# Permittivity of a fibre-textured columnar tetragonal film: margin comments

> A film of tetragonal columns lies between two flat electrodes. If the columns are wide and the fringing fields are neglected, its relative permittivity along the film normal is
>
> $$\varepsilon_\perp=\varepsilon_a+(\varepsilon_c-\varepsilon_a)\,\langle\cos^2\theta\rangle ,$$
>
> where $\theta$ is the tilt of the $c$ axis from the normal and the average is weighted by area. Random orientation gives $(2\varepsilon_a+\varepsilon_c)/3$.

**Premises and conventions.** The film fills $0<z<d$, and $\hat{\mathbf n}=\hat{\mathbf z}$ is its normal. The electrodes are ideal equipotentials with voltage $V$ between them, and no interface layer separates them from the film. Each column is one crystal, runs from electrode to electrode and has vertical walls. The response is linear and static, $\mathbf D=\varepsilon_0\,\boldsymbol\varepsilon\,\mathbf E$, with no free charge and no remanent polarisation. All permittivities $\varepsilon$ are relative. The tensor $\boldsymbol\varepsilon$ is symmetric, because the stored energy is a function of state, and positive definite. The pattern of columns repeats laterally with some period, which may contain any number of columns.

## 1. On "tetragonal": why two constants suffice

Let the crystal axes be $x',y',z'$ with $z'$ along $c$. A quarter turn about $c$ sends $x'\to y'$ and $y'\to -x'$. Invariance of the symmetric tensor under this turn demands

$$\varepsilon_{x'x'}=\varepsilon_{y'y'},\qquad \varepsilon_{x'y'}=-\varepsilon_{x'y'},\qquad \varepsilon_{x'z'}=-\varepsilon_{y'z'},\qquad \varepsilon_{y'z'}=\varepsilon_{x'z'} .$$

The second condition gives $\varepsilon_{x'y'}=0$. The last two together give $\varepsilon_{x'z'}=\varepsilon_{y'z'}=0$. If the crystal class has a fourfold rotation-inversion axis instead of a rotation axis, nothing changes, since inversion leaves every second-rank tensor as it is.

Two constants remain: $\varepsilon_a$ across the $c$ axis and $\varepsilon_c$ along it. With the unit vector $\hat{\mathbf c}$ and $\Delta=\varepsilon_c-\varepsilon_a$,

$$\boldsymbol\varepsilon=\varepsilon_a\,\mathbf 1+\Delta\,\hat{\mathbf c}\,\hat{\mathbf c}^{\mathsf T}.$$

To check this form, apply it to $\hat{\mathbf c}$, which gives $\varepsilon_c\hat{\mathbf c}$, and to a vector perpendicular to $\hat{\mathbf c}$, which gives $\varepsilon_a$ times that vector.

## 2. On "along the film normal": the field is normal, the displacement is not

Inside a wide column, away from its walls, take the uniform field $\mathbf E_0=E_0\hat{\mathbf z}$ with $E_0=V/d$. It is curl-free, it has the right voltage, and it has no tangential component on the electrodes. Its displacement is uniform within the column and therefore divergence-free there. It thus meets every condition except those at the walls, which comment 4 treats.

Write $\hat{\mathbf c}=(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ \cos\theta)$. Then

$$\frac{\mathbf D}{\varepsilon_0E_0}=\varepsilon_a\hat{\mathbf z}+\Delta\cos\theta\,\hat{\mathbf c},$$

with the components

$$\frac{D_z}{\varepsilon_0E_0}=\varepsilon_a+\Delta\cos^2\theta,\qquad \frac{D_x}{\varepsilon_0E_0}=\Delta\sin\theta\cos\theta\cos\varphi .$$

The charge on an electrode is set by $D_z$, so the column responds with $\varepsilon_a+\Delta\cos^2\theta$. The azimuth $\varphi$ has dropped out. A fibre texture, which leaves the azimuth free, therefore needs no azimuthal average in this formula.

**A tempting wrong turn.** Suppose one sets the lateral displacement to zero instead of the lateral field. Then $\mathbf E=\boldsymbol\varepsilon^{-1}\mathbf D/\varepsilon_0$ with $\mathbf D$ along $\hat{\mathbf z}$, and the apparent permittivity is

$$\varepsilon_{\rm inv}=\left(\frac{\cos^2\theta}{\varepsilon_c}+\frac{\sin^2\theta}{\varepsilon_a}\right)^{-1}.$$

Subtracting it from the column's response and using $\sin^2\theta+\cos^2\theta=1$ gives

$$\varepsilon_a+\Delta\cos^2\theta-\varepsilon_{\rm inv}=\frac{\Delta^2\sin^2\theta\cos^2\theta}{\varepsilon_c\sin^2\theta+\varepsilon_a\cos^2\theta}\ \ge 0 .$$

The two expressions agree for $\theta=0$, for $\theta=90^\circ$ and for $\Delta=0$. At other tilts of an anisotropic crystal, $\varepsilon_{\rm inv}$ belongs to a field with a lateral component, which the equipotential electrodes forbid at their surfaces.

## 3. On "weighted by area": columns in parallel

Let column $i$ cover the area $A_i$ and have the tilt $\theta_i$. All columns share the voltage $V$, so their charges add:

$$Q=\varepsilon_0\frac{V}{d}\sum_iA_i\left(\varepsilon_a+\Delta\cos^2\theta_i\right).$$

The film's permittivity is defined by $Q=\varepsilon_0\varepsilon_\perp V\sum_iA_i/d$. Division gives

$$\varepsilon_\perp=\varepsilon_a+\Delta\langle\cos^2\theta\rangle,\qquad \langle\cos^2\theta\rangle=\frac{\sum_iA_i\cos^2\theta_i}{\sum_iA_i}.$$

The weight is the area, not the number of columns. The quantity to average is $\cos^2\theta$, not $\theta$. If half the area has tilt $\theta_0+\delta$ and half has $\theta_0-\delta$, then

$$\langle\cos^2\theta\rangle=\tfrac12\left(1+\cos2\theta_0\cos2\delta\right),$$

whereas the mean tilt alone would give $\tfrac12(1+\cos2\theta_0)$.

## 4. On "fringing fields are neglected": what is dropped, and why width helps

At a wall with normal $\hat{\mathbf x}$, the component $D_x$ of comment 2 jumps when the neighbouring columns have different values of $\sin\theta\cos\theta\cos\varphi$. The true field must repair this jump. Write it as $\mathbf E=\mathbf E_0-\nabla\psi$, where $\psi$ vanishes on both electrodes and is laterally periodic. An overline denotes the volume mean over one lateral period.

**A lemma.** Let $\mathbf G$ be periodic and divergence-free, with a continuous normal component at the walls. Then $\mathbf G\cdot\nabla\psi=\nabla\cdot(\psi\mathbf G)$. By the divergence theorem the mean of this is a surface term. It vanishes on the electrodes because $\psi=0$ there, and it cancels between opposite lateral faces and at the walls. Hence $\overline{\mathbf G\cdot\nabla\psi}=0$.

**The true permittivity.** The mean of $D_z$ over a plane is the same at every height, since $\nabla\cdot\mathbf D=0$. The true permittivity $\varepsilon_{\rm true}$ therefore obeys $\varepsilon_0\varepsilon_{\rm true}E_0^2=\overline{\mathbf D\cdot\mathbf E_0}$. By the lemma with $\mathbf G=\mathbf D$, this equals $\overline{\mathbf D\cdot\mathbf E}$, so

$$\varepsilon_{\rm true}E_0^2=\overline{\mathbf E\cdot\boldsymbol\varepsilon\,\mathbf E}.$$

Now insert $\mathbf E_0=\mathbf E+\nabla\psi$ into $\overline{\mathbf E_0\cdot\boldsymbol\varepsilon\,\mathbf E_0}=\varepsilon_\perp E_0^2$. The cross term $2\,\overline{\nabla\psi\cdot\boldsymbol\varepsilon\,\mathbf E}$ vanishes by the lemma, which leaves

$$\varepsilon_{\rm true}=\varepsilon_\perp-\frac{\overline{\nabla\psi\cdot\boldsymbol\varepsilon\,\nabla\psi}}{E_0^2}.$$

The last term is what the formula drops. It is never negative, so fringing fields can lower the permittivity but cannot raise it above $\varepsilon_\perp$.

**An upper limit on the dropped term.** Choose any periodic field $\mathbf g$ for which $\boldsymbol\varepsilon\,\mathbf E_0+\mathbf g$ satisfies the conditions on $\mathbf G$. The lemma holds for this sum and also for $\boldsymbol\varepsilon(\mathbf E_0-\nabla\psi)$. The difference of the two statements is

$$\overline{\nabla\psi\cdot\boldsymbol\varepsilon\,\nabla\psi}=-\,\overline{\nabla\psi\cdot\mathbf g}.$$

The Cauchy–Schwarz inequality bounds the right side by $\left(\overline{\nabla\psi\cdot\boldsymbol\varepsilon\,\nabla\psi}\;\overline{\mathbf g\cdot\boldsymbol\varepsilon^{-1}\mathbf g}\right)^{1/2}$. With $\varepsilon_{\min}$ the smaller of $\varepsilon_a$ and $\varepsilon_c$, it follows that

$$\overline{\nabla\psi\cdot\boldsymbol\varepsilon\,\nabla\psi}\le\overline{\mathbf g\cdot\boldsymbol\varepsilon^{-1}\mathbf g}\le\frac{\overline{|\mathbf g|^2}}{\varepsilon_{\min}} .$$

**A choice of $\mathbf g$ for stripes.** Let the columns be stripes of width $w\ge d$ along $x$, uniform along $y$. Put a wall at $x=0$ and let $J$ be the jump of $(\boldsymbol\varepsilon\,\mathbf E_0)_x$ across it, right minus left. Within $|x|<\ell$ take

$$g_x=\begin{cases}\ \ J(\ell+x)/2\ell,& x<0\\ -J(\ell-x)/2\ell,& x>0\end{cases}\qquad g_y=0,\qquad g_z=-\frac{J}{2\ell}\left(z-\frac d2\right),$$

and $\mathbf g=0$ elsewhere. At the wall $g_x$ falls from $J/2$ to $-J/2$, which cancels the jump. At $x=\pm\ell$ it is zero, so no new jump of the normal component arises. On either side of the wall $\partial_xg_x+\partial_zg_z=J/2\ell-J/2\ell=0$. Integration over the strip gives

$$\int_0^d\!\!\int_{-\ell}^{\ell}|\mathbf g|^2\,dx\,dz=J^2\left(\frac{d\,\ell}{6}+\frac{d^3}{24\,\ell}\right).$$

The derivative with respect to $\ell$ vanishes at $\ell=d/2$, where the bracket has its minimum $d^2/6$. Strips at neighbouring walls do not overlap, since $w\ge d$. There is one wall per stripe, and a stripe has the cross-section $wd$.

From comment 2, each side contributes at most $|\Delta|E_0\sin\theta\cos\theta$ to the jump. For a common tilt, $|J|\le|\Delta|E_0\sin2\theta$ whatever the azimuths are. Therefore

$$0\le\varepsilon_\perp-\varepsilon_{\rm true}\le\frac{\Delta^2\sin^2 2\theta}{6\,\varepsilon_{\min}}\,\frac dw .$$

For unequal tilts, $\sin\theta\cos\theta\le\tfrac12$ on each side, and the same bound holds with $\sin^22\theta$ replaced by 1. In both cases the correction vanishes as $d/w\to0$. For stripes, "wide" thus means wide compared with the film thickness.

## 5. On "random orientation": where the third comes from

Random orientation means that the area fraction is spread evenly over the directions of $\hat{\mathbf c}$. Since $\hat{\mathbf c}$ and $-\hat{\mathbf c}$ give the same tensor, a hemisphere of directions suffices. The ring between $\theta$ and $\theta+d\theta$ has the solid angle $2\pi\sin\theta\,d\theta$ out of $2\pi$, so

$$\langle\cos^2\theta\rangle=\int_0^{\pi/2}\cos^2\theta\,\sin\theta\,d\theta=\left[-\frac{\cos^3\theta}{3}\right]_0^{\pi/2}=\frac13 .$$

Insertion gives

$$\varepsilon_\perp=\varepsilon_a+\frac{\varepsilon_c-\varepsilon_a}{3}=\frac{2\varepsilon_a+\varepsilon_c}{3}.$$

The factor $\sin\theta$ matters. A distribution flat in the angle $\theta$ itself would give $\langle\cos^2\theta\rangle=\tfrac12$, which describes a film with more of its $c$ axes near the normal.

## 6. A worked case: a 30° tilt

Take a model film of tetragonal $\mathrm{Hf_{0.5}Zr_{0.5}O_2}$ in which every $c$ axis is tilted by 30° from the normal, with arbitrary azimuths. The permittivities are assumed: $\varepsilon_a$ = 45 and $\varepsilon_c$ = 20. The film is 8 nm thick, and its columns are stripes with an assumed width of 40 nm.

With a single tilt, $\langle\cos^2\theta\rangle=\cos^2\theta$ = 0.750, and

$$\varepsilon_\perp=\varepsilon_a+(\varepsilon_c-\varepsilon_a)\cos^2\theta$$

gives $\varepsilon_\perp$ = **26.25**.

The bound of comment 4 limits the fringing correction to at most 0.78. The model's true permittivity therefore lies between 25.47 and 26.25. The wrong turn of comment 2 would give 23.23, which falls below this interval.

With the same constants, random orientation in the wide-column limit gives 36.67. The tilted texture lies lower because here $\varepsilon_c<\varepsilon_a$ and $\cos^2\theta>\tfrac13$: more of the response comes from the weaker axis. These values belong to the model with its assumed constants.

The common tilt $\theta$ is varied in the plot from the film normal to the film plane, with $\varepsilon_a$ = 45, $\varepsilon_c$ = 20, a thickness of 8 nm and a stripe width of 40 nm held fixed. The true permittivity lies between the upper two curves, which meet at both ends; at every tilt in between, $\varepsilon_{\rm inv}$ falls below them. The wide-column curve crosses the value for random orientation where $\cos^2\theta=\tfrac13$, at a tilt of 54.7°.

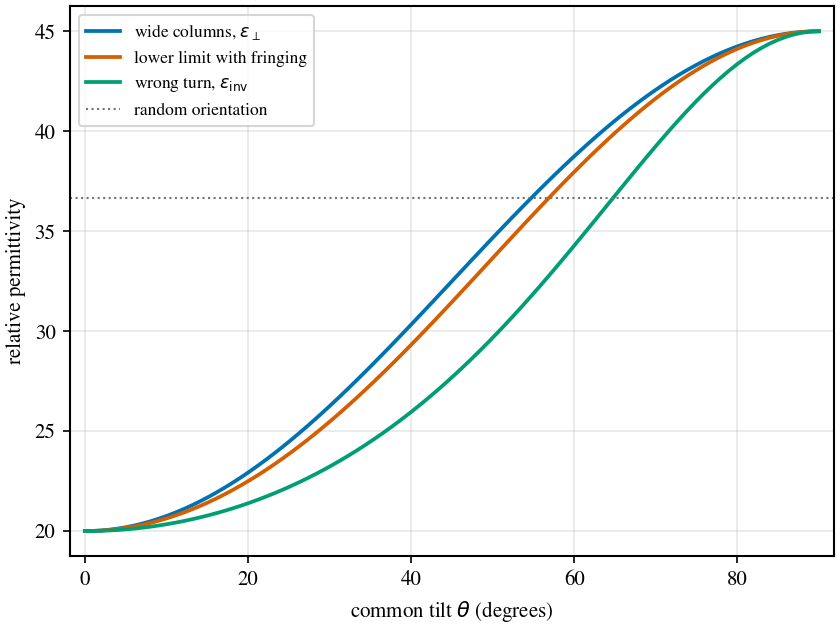

